\section*{Question: why does Tersoff--Hamann use the centre of the tip and not its apex?}

I am modelling constant-current STM images taken with a tungsten tip over the missing-row reconstruction of Au(110). The Tersoff--Hamann theorem says that the low-bias conductance is proportional to the sample's local density of states at the tip's centre of curvature. That point is inside the tip, while the part of the tip closest to the sample is the apex. Shouldn't the density of states be taken at the apex, or even at the sample surface? And since the wave functions decay exponentially, doesn't moving the point just multiply the current by a constant that drops out of the corrugation?

\section*{Answer}

The point is the centre of curvature. Moving it changes the shape of the image as well as its scale, because waves with different lateral wave numbers decay into the vacuum at different rates. A wrong derivation that ends at the apex shows where the difference enters.

\subsection*{Premises}

The sample fills $z<0$. The tip ends in a sphere of radius $R$ centred at $\mathbf r_0=(x_0,y_0,z_0)$, and its apex is $\mathbf r_a=\mathbf r_0-R\hat{\mathbf z}$, at height $z_a=z_0-R>0$. The coupling is treated to first order, tunnelling is elastic, the temperature is zero and the bias $V$ tends to zero.

For either electrode alone, the potential outside it is flat and lies a height $\phi$ above the Fermi level $E_F$. With $m$ the electron mass, a sample state $\psi$ at $E_F$ therefore obeys
\begin{equation}\label{vac}
\nabla^2\psi=\kappa^2\psi\quad(z>0),\qquad \kappa=\frac{\sqrt{2m\phi}}{\hbar},
\end{equation}
and $\psi$ and its gradient are taken to be bounded there. In the gap, each tip state at $E_F$ is taken to be the s wave
\begin{equation}\label{tip}
\chi(r)=C\,\frac{e^{-\kappa r}}{\kappa r},\qquad r=|\mathbf r-\mathbf r_0|,
\end{equation}
with the same real, positive $C$. This function obeys the same differential equation as $\psi$ for $r>0$.

Bardeen's matrix element is an integral over a plane $\Sigma$ in the gap,
\begin{equation}\label{bardeen}
M=\frac{\hbar^2}{2m}\int_\Sigma\left(\chi\nabla\psi-\psi\nabla\chi\right)\cdot\mathbf n\,dS .
\end{equation}
I choose $\mathbf n=-\hat{\mathbf z}$; the overall sign drops out of the current. The golden rule, with a factor 2 for spin and an energy window $eV$, gives the conductance
\begin{equation}\label{golden}
G=\frac{4\pi e^2}{\hbar}\sum_{\mu,\nu}|M_{\mu\nu}|^2\,\delta(E_\mu-E_F)\,\delta(E_\nu-E_F),
\end{equation}
where $e$ is the elementary charge, $\mu$ labels tip states and $\nu$ labels sample states. The tip's density of states and the sample's local density of states, both per spin, are
\begin{equation}\label{dos}
D_t=\sum_\mu\delta(E_\mu-E_F),\qquad
\rho(\mathbf r)=\sum_\nu|\psi_\nu(\mathbf r)|^2\,\delta(E_\nu-E_F).
\end{equation}

Continue $\chi$ by formula \eqref{tip} to the whole half-space above $\Sigma$. The vector field in \eqref{bardeen} has divergence $\chi\nabla^2\psi-\psi\nabla^2\chi=0$ except at $\mathbf r_0$, and it decays exponentially at large $r$. By Gauss's theorem, $\Sigma$ can be replaced by a sphere about $\mathbf r_0$ of any radius $0<b\le R$, with outward normal. Since $\chi$ is constant on that sphere,
\begin{equation}\label{sphere}
M=\frac{\hbar^2}{2m}\,4\pi b^2\left[\chi(b)\,\bar\psi'(b)-\chi'(b)\,\bar\psi(b)\right],
\end{equation}
where $\bar\psi(r)$ is the mean of $\psi$ over the sphere of radius $r$ and a prime means $d/dr$. For the function $f(r)=\sinh(\kappa r)/(\kappa r)$, differentiation gives $\chi f'-\chi' f=C/(\kappa r^2)$. Hence, for any constant $A$,
\begin{equation}\label{rule}
\bar\psi(r)=A\,f(r)\quad\Longrightarrow\quad M=KA,\qquad K=\frac{2\pi\hbar^2C}{\kappa m}.
\end{equation}
What remains is to find the spherical mean.

\subsection*{A wrong attempt}

\textbf{The argument in this section is wrong, and so are its results.}

Take $b=R$, so that the sphere is the tip surface. The sample state decays with height, so the mean is dominated by the neighbourhood of the apex. Take the value of $\psi$ there and let it fall off with the vacuum decay constant:
\begin{equation}\label{fault}
\psi(\mathbf r)=\psi(\mathbf r_a)\,e^{-\kappa(z-z_a)}\qquad\text{(wrong)}.
\end{equation}
With $u$ the cosine of the polar angle about $\mathbf r_0$, we have $z-z_a=R+ru$, and so
\begin{equation}\label{wrongmean}
\bar\psi(r)=\frac{\psi(\mathbf r_a)}{2}\int_{-1}^{1}e^{-\kappa(R+ru)}\,du
=\psi(\mathbf r_a)\,e^{-\kappa R}f(r)\qquad\text{(wrong)}.
\end{equation}
Equations \eqref{rule}, \eqref{golden} and \eqref{dos} then give
\begin{equation}\label{wrong}
M_{\rm apex}=Ke^{-\kappa R}\psi(\mathbf r_a),\qquad
G_{\rm apex}=\frac{4\pi e^2}{\hbar}K^2D_t\,e^{-2\kappa R}\rho(\mathbf r_a)\qquad\text{(wrong)}.
\end{equation}
According to this, the apex follows a contour of constant $\rho$.

\subsection*{The symptom}

In \eqref{wrong} the tip enters through a prefactor that does not change during a scan. At a given gap, an arbitrarily blunt tip would then record the same corrugation as a sharp one.

To turn this suspicion into a contradiction, try the following solution of \eqref{vac}:
\begin{equation}\label{wave}
\psi_q=\cos(qx)\,e^{-\kappa_qz},\qquad \kappa_q=\sqrt{\kappa^2+q^2}.
\end{equation}
The attempt can be run on any of the spheres allowed in \eqref{sphere}, with the lowest point $\mathbf r_0-b\hat{\mathbf z}$ in the role of the apex. It yields
\begin{equation}\label{symptom}
Ke^{-\kappa b}\,\psi_q(\mathbf r_0-b\hat{\mathbf z})=K\psi_q(\mathbf r_0)\,e^{(\kappa_q-\kappa)b}.
\end{equation}
For $q\ne0$ this depends on $b$, although Gauss's theorem showed that $M$ does not. \emph{The wrong answer depends on where the integration surface is drawn.} For $q=0$ the dependence disappears, so a check on a laterally uniform state would not reveal the mistake.

The value that $M$ should have follows from integrating on the original plane. Let $\Sigma$ lie a distance $h$ below $\mathbf r_0$, and let $s$ be the lateral distance from the tip axis. The azimuthal integral of $\cos(qx)$ is $2\pi\cos(qx_0)J_0(qs)$, with $J_0$ the Bessel function, and Sommerfeld's identity reads
\begin{equation}\label{sommerfeld}
\int_0^\infty J_0(qs)\,\frac{e^{-\kappa\sqrt{s^2+h^2}}}{\sqrt{s^2+h^2}}\,s\,ds=\frac{e^{-\kappa_qh}}{\kappa_q}\qquad(h>0).
\end{equation}
The integrand of \eqref{bardeen} is $-\chi\,\partial_z\psi_q+\psi_q\,\partial_z\chi$. Because $h=z_0-z$, each of the two terms brings down a factor $+\kappa_q$, and
\begin{equation}\label{plane}
M=\frac{\hbar^2}{2m}\,2\kappa_q\,\frac{2\pi C}{\kappa\kappa_q}\cos(qx_0)\,e^{-\kappa_qh}\,e^{-\kappa_q(z_0-h)}
=K\psi_q(\mathbf r_0).
\end{equation}
Comparison with \eqref{symptom} at $b=R$ shows that the attempt overweights a wave of lateral wave number $q$ by the factor $e^{(\kappa_q-\kappa)R}$. This factor varies with $q$, so it cannot be absorbed into $C$.

\subsection*{The faulty line}

The faulty line is \eqref{fault}. It gives $\psi$ the same value across each horizontal plane, namely its value on the tip axis, and it assigns the decay constant $\kappa$ to waves that decay with $\kappa_q$.

The region around the apex that contributes to the mean has a finite width. To leading order in $s/R$ the tip surface is $z-z_a=s^2/(2R)$, so the weight $e^{-\kappa(z-z_a)}$ is a Gaussian whose standard deviation along $x$ is $\sigma=\sqrt{R/\kappa}$. Averaging $\cos(qx)$ with this weight multiplies it by
\begin{equation}\label{gauss}
e^{-q^2\sigma^2/2}=e^{-q^2R/(2\kappa)}.
\end{equation}
This is the missing factor $e^{-(\kappa_q-\kappa)R}$ with $\kappa_q-\kappa$ replaced by its leading term in $q$, which is $q^2/(2\kappa)$. Taking the value at the apex discards this lateral averaging, whose width grows with the tip radius.

\subsection*{The mended derivation}

The spherical mean can be found without guessing the form of $\psi$. Average \eqref{vac} over a sphere of radius $r\le R$ about $\mathbf r_0$. The angular part of the Laplacian integrates to zero, which leaves
\begin{equation}\label{radial}
\frac1r\,\frac{d^2}{dr^2}\left(r\bar\psi\right)=\kappa^2\bar\psi .
\end{equation}
The solutions are combinations of $\sinh(\kappa r)/r$ and $e^{-\kappa r}/r$. Now $\psi$ is a state of the sample \emph{with the tip removed}, so for $\psi$ the point $\mathbf r_0$ is an ordinary point of the vacuum. Its mean stays finite and tends to $\psi(\mathbf r_0)$ as $r\to0$. That excludes the second solution and fixes the coefficient of the first:
\begin{equation}\label{mean}
\bar\psi(r)=\psi(\mathbf r_0)\,f(r).
\end{equation}
This replaces \eqref{wrongmean}. By \eqref{rule},
\begin{equation}\label{M}
|M|=\frac{2\pi\hbar^2C}{\kappa m}\,|\psi(\mathbf r_0)|,
\end{equation}
which is independent of $b$ and agrees with the plane integral \eqref{plane}. Inserting it into \eqref{golden} separates the two sums and gives the Tersoff--Hamann theorem, under the premises stated above:
\begin{equation}\label{TH}
G=\frac{16\pi^3e^2\hbar^3C^2}{\kappa^2m^2}\,D_t\,\rho(\mathbf r_0).
\end{equation}
At constant current it is the centre of curvature that follows a contour of constant $\rho$. The centre appears because the value of $\psi$ there fixes its mean over the whole tip surface, through \eqref{mean}.

\subsection*{Size of the error for a W tip over Au(110)}

Model the missing-row surface by rows running along $y$, at $x=0,\pm L,\pm2L,\dots$ Assume that the states at $E_F$ form two families of the type \eqref{wave}: laterally uniform states with $q=0$, and standing waves at the zone boundary, $q=\pi/L$, with antinodes on the rows. Then
\begin{equation}\label{model}
\rho(x,z)=\rho_0\,e^{-2\kappa z}\left[1+w\cos^2\!\left(\frac{\pi x}{L}\right)e^{-\beta z}\right],\qquad
\beta=2\left(\sqrt{\kappa^2+\frac{\pi^2}{L^2}}-\kappa\right),
\end{equation}
where $\rho_0$ is a constant and $w>0$ is the relative weight of the standing waves on a row at $z=0$.

A contour of constant $\rho$ is highest over a row and lowest over a trough, $x=L/2$, where the cosine vanishes. If it passes over a row at height $\zeta$ and over a trough at $\zeta-\Delta$, then $e^{-2\kappa\zeta}(1+we^{-\beta\zeta})=e^{-2\kappa(\zeta-\Delta)}$. The peak-to-valley corrugation is therefore
\begin{equation}\label{corr}
\Delta(\zeta)=\frac{1}{2\kappa}\ln\left(1+we^{-\beta\zeta}\right).
\end{equation}
Let $d$ be the height of the apex over a row. The theorem \eqref{TH} gives the corrugation $\Delta(d+R)$, and the wrong formula \eqref{wrong} gives $\Delta(d)$. Taking the density of states at the sample surface, in the form $G\propto\rho(x_0,0)\,e^{-2\kappa z_0}$, is the same slip carried further and gives $\Delta(0)$.

For $\phi$ I take the compiled work function of Au(111), 5.33 eV (listed by Patra, 2017); using it for the (110) face and for the tip is an assumption of the model. The other assumed parameters are the row spacing $L$ = 0.8 nm, the weight $w$ = 2, the gap $d$ = 0.6 nm and the radius $R$ = 1 nm of the s-wave tip that stands for the tungsten tip. The numbers that follow belong to this model.

These inputs give $\kappa$ = 11.8 nm$^{-1}$ and $\beta$ = 1.27 nm$^{-1}$. The averaging width is $\sigma$ = 0.291 nm. The three corrugations are:

\begin{center}
\begin{tabular}{lccc}
Point of evaluation & $\zeta$ (nm) & $\Delta$ (\AA) & Ratio to correct value\\
\hline
Centre of curvature (correct) & 1.6 & 0.0985 & 1\\
Apex (wrong) & 0.6 & 0.279 & 2.83\\
Sample surface (wrong) & 0 & 0.464 & 4.72
\end{tabular}
\end{center}

The logarithm is concave, so $\ln(1+\lambda t)<\lambda\ln(1+t)$ for $\lambda>1$ and $t>0$. Setting $\lambda=e^{\beta R}$ and $t=we^{-\beta(d+R)}$ bounds the error of the apex formula for any weight:
\begin{equation}\label{bound}
1<\frac{\Delta(d)}{\Delta(d+R)}<e^{\beta R}.
\end{equation}
The upper bound, here 3.56, is approached as $w\to0$. For assumed radii of 0.5 nm and 2 nm at the same gap, the correct corrugations are 0.170 \AA{} and 0.0300 \AA. The apex formula returns 0.279 \AA{} for both, too large by factors of 1.64 and 9.28.

The tip radius $R$ is varied in the plot, which shows the three corrugations on a logarithmic scale at fixed $d$ = 0.6 nm, $L$ = 0.8 nm, $w$ = 2 and $\phi$ = 5.33 eV. The correct corrugation approaches the apex value only as $R\to0$ and falls nearly as $e^{-\beta R}$ for blunt tips. Both wrong prescriptions give horizontal lines, so their error grows with the radius.

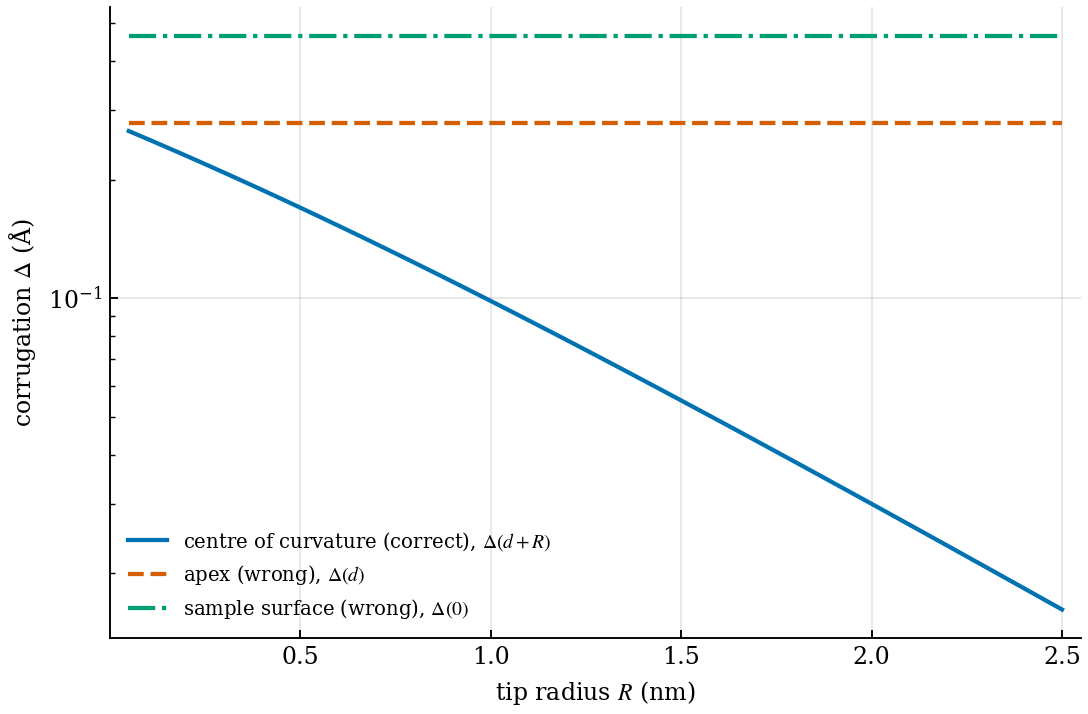

The error in the conductance, with the apex at height $d$, is
\begin{equation}\label{Gratio}
\frac{G_{\rm apex}}{G}=\frac{1+w\cos^2(\pi x_0/L)\,e^{-\beta d}}{1+w\cos^2(\pi x_0/L)\,e^{-\beta(d+R)}} .
\end{equation}
For $R$ = 1 nm it is 1.53 over a row and 1 over a trough, so no constant calibration removes it. Substituting $\mathbf r_a$ for $\mathbf r_0$ directly in \eqref{TH}, without the $e^{-2\kappa R}$ of \eqref{wrong}, adds a further factor $e^{2\kappa R}$ = 1.9 × 10¹⁰. That further factor is the constant you had in mind, and it does drop out of the corrugation; the ratio \eqref{Gratio} does not.

Finally, $\Delta(\zeta)$ decreases monotonically, so a given corrugation determines $\zeta$ once $\kappa$, $L$ and $w$ are fixed. Reading the correct corrugation of 0.0985 \AA{} with the apex formula returns a gap of 1.6 nm in place of 0.6 nm, too large by the tip radius.